\section{Current transient from clearing the ion matrix}

A planar wall at $x=0$ faces a plasma that fills $x>0$. The plasma contains singly charged positive ions of mass $M$, at rest and with uniform density $n_0$. At $t=0$ the wall potential steps to $-V_0$, with $V_0>0$, relative to the plasma. Electrons leave the layer $0<x<s_0$ at once, while the ions in it have not yet moved. This layer of bare ions is the ion matrix. SI units are used, $e>0$ is the elementary charge, and $J$ denotes the ion conduction current density at the wall, counted positive toward the wall. Displacement current and secondary electrons are not part of $J$. Ions move without collisions.

\subsection*{Problem 1: Scales of the matrix}

The field vanishes at the edge $x=s_0$ and in the plasma beyond it. Find $s_0$, and relate it to the ion plasma frequency $\omega_{pi}=\sqrt{e^2n_0/(\varepsilon_0M)}$ and the speed $u_0=\sqrt{2eV_0/M}$.

\textbf{Solution.} Gauss's law, $dE/dx=en_0/\varepsilon_0$, with $E(s_0)=0$ gives
\begin{equation}
E(x)=-\frac{en_0}{\varepsilon_0}(s_0-x),\qquad 0<x<s_0 .
\label{eq:field0}
\end{equation}
The negative sign means that the force on an ion points toward the wall. The potential drop across the layer is
\begin{equation}
V_0=\int_0^{s_0}|E|\,dx=\frac{en_0s_0^2}{2\varepsilon_0},
\qquad
s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}} .
\label{eq:s0}
\end{equation}
Multiplication by $\omega_{pi}$ yields
\begin{equation}
\omega_{pi}s_0=\sqrt{\frac{e^2n_0}{\varepsilon_0M}\,\frac{2\varepsilon_0V_0}{en_0}}
=\sqrt{\frac{2eV_0}{M}}=u_0 .
\label{eq:scales}
\end{equation}
Lengths can therefore be measured in $s_0$, times in $1/\omega_{pi}$ and speeds in $u_0$.

\subsection*{Problem 2: Speed of the sheath edge}

As the edge $s(t)$ advances into the plasma, it uncovers ions at the rate $n_0\,ds/dt$ per unit area. Set the corresponding current density equal to the Child-law current density for thickness $s_0$ and drop $V_0$, and find the edge speed.

\textbf{Solution.} Child's law holds for steady, planar, collisionless flow of ions that start at rest from an edge with zero field. It reads
\begin{equation}
J_C=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{s_0^2}
=\frac49\,\frac{\varepsilon_0V_0u_0}{s_0^2}.
\label{eq:child}
\end{equation}
The condition $en_0\,ds/dt=J_C$, together with $\varepsilon_0V_0/(en_0s_0^2)=1/2$ from \eqref{eq:s0}, gives
\begin{equation}
\frac{ds}{dt}=\frac49\cdot\frac12\,u_0=\frac29\,u_0 .
\label{eq:edgespeed}
\end{equation}
The model keeps this speed constant while the matrix clears. With
\begin{equation}
T=\omega_{pi}t,\qquad a=\frac29,
\end{equation}
equation \eqref{eq:scales} turns the edge position into
\begin{equation}
s=s_0+\frac29u_0t=s_0(1+aT).
\label{eq:edge}
\end{equation}

\subsection*{Problem 3: Motion of a matrix ion}

The model prescribes the field by replacing $s_0$ with $s(t)$ in \eqref{eq:field0}. It does not recompute the field from the moving ions. Find the path of an ion that starts at rest at $x_0$, with $0<x_0\le s_0$.

\textbf{Solution.} The equation of motion is
\begin{equation}
\frac{d^2x}{dt^2}=-\omega_{pi}^2\,(s-x).
\label{eq:motion}
\end{equation}
Let $y=s-x$ be the distance from the ion to the edge. Since $s$ is linear in $t$, $d^2y/dt^2=-d^2x/dt^2$, and hence
\begin{equation}
\frac{d^2y}{dT^2}=y .
\end{equation}
The ion starts at rest while the edge already moves, so
\begin{equation}
y(0)=s_0-x_0,\qquad \left.\frac{dy}{dT}\right|_{0}=as_0 .
\end{equation}
The solution is $y=(s_0-x_0)\cosh T+as_0\sinh T$, and the path follows from $x=s-y$:
\begin{equation}
\frac{x}{s_0}=1+aT-\left(1-\frac{x_0}{s_0}\right)\cosh T-a\sinh T .
\label{eq:path}
\end{equation}

\subsection*{Problem 4: From landing times to current}

Find the initial position of the ion that lands at time $T$, and from it the current density at the wall.

\textbf{Solution.} Setting $x=0$ in \eqref{eq:path} and solving for $x_0$ gives the landing map
\begin{equation}
\frac{x_0}{s_0}=\lambda(T)=1-\frac{1+a(T-\sinh T)}{\cosh T}.
\label{eq:map}
\end{equation}
Its derivative is
\begin{align}
\frac{d\lambda}{dT}
&=\frac{[1+a(T-\sinh T)]\sinh T}{\cosh^2T}-\frac{a(1-\cosh T)}{\cosh T}\nonumber\\
&=\frac{\sinh T+a\,(T\sinh T-\sinh^2T-\cosh T+\cosh^2T)}{\cosh^2T}.
\end{align}
With $\cosh^2T-\sinh^2T=1$ this becomes
\begin{equation}
j(T)\equiv\frac{d\lambda}{dT}
=\frac{\sinh T+\frac29\,(1+T\sinh T-\cosh T)}{\cosh^2T}.
\label{eq:j}
\end{equation}
The bracket $1+T\sinh T-\cosh T$ vanishes at $T=0$ and has the derivative $T\cosh T>0$ for $T>0$. Thus $j>0$ for $T>0$, $\lambda$ increases, and each matrix ion has one landing time. Ions land in the order of their initial distance from the wall.

Ions that start between $x_0$ and $x_0+dx_0$ carry the charge $en_0\,dx_0$ per unit area and land during $dt$. Therefore
\begin{equation}
J=en_0\frac{dx_0}{dt}=en_0s_0\omega_{pi}\frac{d\lambda}{dT}=en_0u_0\,j(T).
\label{eq:J}
\end{equation}

\subsection*{Problem 5: End and peak of the transient}

Find the time $T_m$ at which the last matrix ion lands, show that no ion uncovered after $t=0$ lands earlier, and locate the maximum of $j$.

\textbf{Solution.} The last matrix ion has $x_0=s_0$. Equation \eqref{eq:map} with $\lambda=1$ requires
\begin{equation}
1+a(T_m-\sinh T_m)=0,\qquad \sinh T_m-T_m=\frac92 .
\label{eq:Tm}
\end{equation}
The function $\sinh T-T$ increases from zero without bound for $T>0$, so there is one root, $T_m=$ 2.668.

An ion uncovered at $T_1>0$ starts at rest at the edge. Its distance from the edge is $as_0\sinh(T-T_1)$, and its position obeys
\begin{equation}
\frac{x}{s_0}=1+aT-a\sinh(T-T_1)>1+aT-a\sinh T\ge0,
\qquad T_1\le T\le T_m .
\end{equation}
It has not reached the wall by $T_m$. Equation \eqref{eq:J} thus gives the whole ion current for $0<T\le T_m$. Since $\lambda$ runs from 0 to 1,
\begin{equation}
\int_0^{T_m}j\,dT=1,
\label{eq:area}
\end{equation}
and the matrix delivers $n_0s_0$ ions per unit area. At the end of the interval, \eqref{eq:Tm} removes the first term of $d\lambda/dT$ and leaves
\begin{equation}
j(T_m)=\frac29\left(1-\frac1{\cosh T_m}\right),
\end{equation}
which equals 0.192.

For the maximum, differentiation of \eqref{eq:j} gives
\begin{equation}
\frac{dj}{dT}=-\frac{\sinh T}{\cosh^3T}\,g(T),\qquad
g=(1+aT)\left(\sinh T-\frac1{\sinh T}\right)-2a(\cosh T-1).
\end{equation}
The slope of $g$ is
\begin{equation}
\frac{dg}{dT}=\left(\sinh T+\frac1{\sinh T}\right)\left[(1+aT)\frac{\cosh T}{\sinh T}-a\right]>0,
\end{equation}
because $\cosh T/\sinh T>1>a$. As $g$ rises from $-\infty$ at $T\to0^+$ to $+\infty$ at $T\to\infty$, it has one zero, $T_p$. There $dj/dT$ changes from positive to negative, so $j$ has its single maximum. The root is $T_p=$ 0.945, which lies before $T_m$, and the peak value is $j(T_p)=$ 0.554. By then the fraction $\lambda(T_p)=$ 0.347 of the matrix ions has landed.

\subsection*{Problem 6: Molecular oxygen ions for a buried oxide}

A silicon wafer in an oxygen plasma receives pulses of $V_0=$ 50 kV for the formation of a buried oxide. All ions are taken to be $\mathrm{O_2^+}$ with mass 31.998 u. The assumed plasma density is $n_0=$ 10¹⁰ cm$^{-3}$, and the assumed target for the delivered dose is $D=$ 4 × 10¹⁷ oxygen atoms per cm$^2$. Find the current transient, the matrix dose per pulse and a bound on the number of pulses. The plasma returns to its initial state before each pulse, and each pulse lasts at least until the matrix has cleared.

\textbf{Solution.} Equations \eqref{eq:s0} and \eqref{eq:scales} give the scales of this model plasma:
\begin{center}
\begin{tabular}{ll}
Matrix thickness $s_0$ & 2.35 cm\\
Speed $u_0$ & 549 km/s\\
Ion plasma frequency $\omega_{pi}$ & 23.4 rad/$\mu$s\\
Current scale $en_0u_0$ & 88.0 mA/cm$^2$
\end{tabular}
\end{center}
The current starts from zero and peaks at
\begin{equation}
t_p=\frac{T_p}{\omega_{pi}},\qquad J_p=en_0u_0\,j(T_p).
\end{equation}
These are 40.5 ns and 48.7 mA/cm$^2$. The last matrix ion lands at $t_m=T_m/\omega_{pi}$, which is 114 ns, when the current density has fallen to 16.8 mA/cm$^2$.

By \eqref{eq:area}, the matrix supplies $n_0s_0=$ 2.35 × 10¹⁰ ions per cm$^2$ in each pulse. Each ion carries two oxygen atoms. If $N$ pulses are needed to reach $D$ and matrix ions alone are counted, then
\begin{equation}
N=\frac{D}{2n_0s_0},
\end{equation}
or 8.51 × 10⁶ pulses before rounding up to a whole number. Ions uncovered during a pulse can add to the dose, so the rounded value is an upper bound on the number required.

The formulas also show how the transient responds to the settings. The clearing time $t_m$ is proportional to $\sqrt{M/n_0}$ and does not depend on $V_0$. The peak current density is proportional to $n_0\sqrt{V_0/M}$, and the matrix dose to $\sqrt{n_0V_0}$.

The current density rises from zero to a peak at the same time $t_p$ for every voltage and then falls more slowly, while a higher voltage raises the whole transient. The curves show $J(t)$ during the clearing of the matrix for $V_0=$ 25, 50 and 100 kV, with $\mathrm{O_2^+}$ ions and $n_0=$ 10¹⁰ cm$^{-3}$ held fixed.

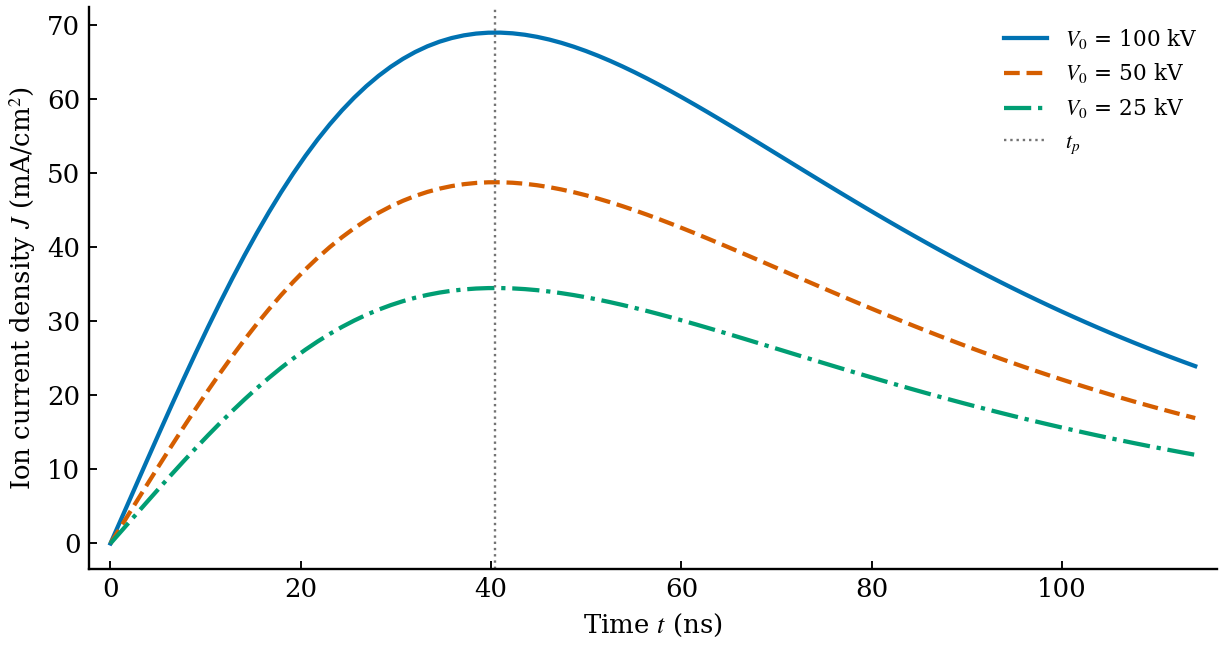

The voltage enters through the initial sheath and the edge speed. The drop across the prescribed field at later times is
\begin{equation}
\frac{en_0s^2}{2\varepsilon_0}=V_0(1+aT)^2,
\end{equation}
which reaches 127 kV at $T_m$. The transient therefore belongs to the prescribed field of Problem 3, and it is not a self-consistent solution at constant bias. Under that premise the result for the oxygen pulse is
\begin{equation}
J(t)=en_0u_0\,
\frac{\sinh\omega_{pi}t+\frac29\,(1+\omega_{pi}t\,\sinh\omega_{pi}t-\cosh\omega_{pi}t)}{\cosh^2\omega_{pi}t},
\qquad 0<t\le t_m .
\end{equation}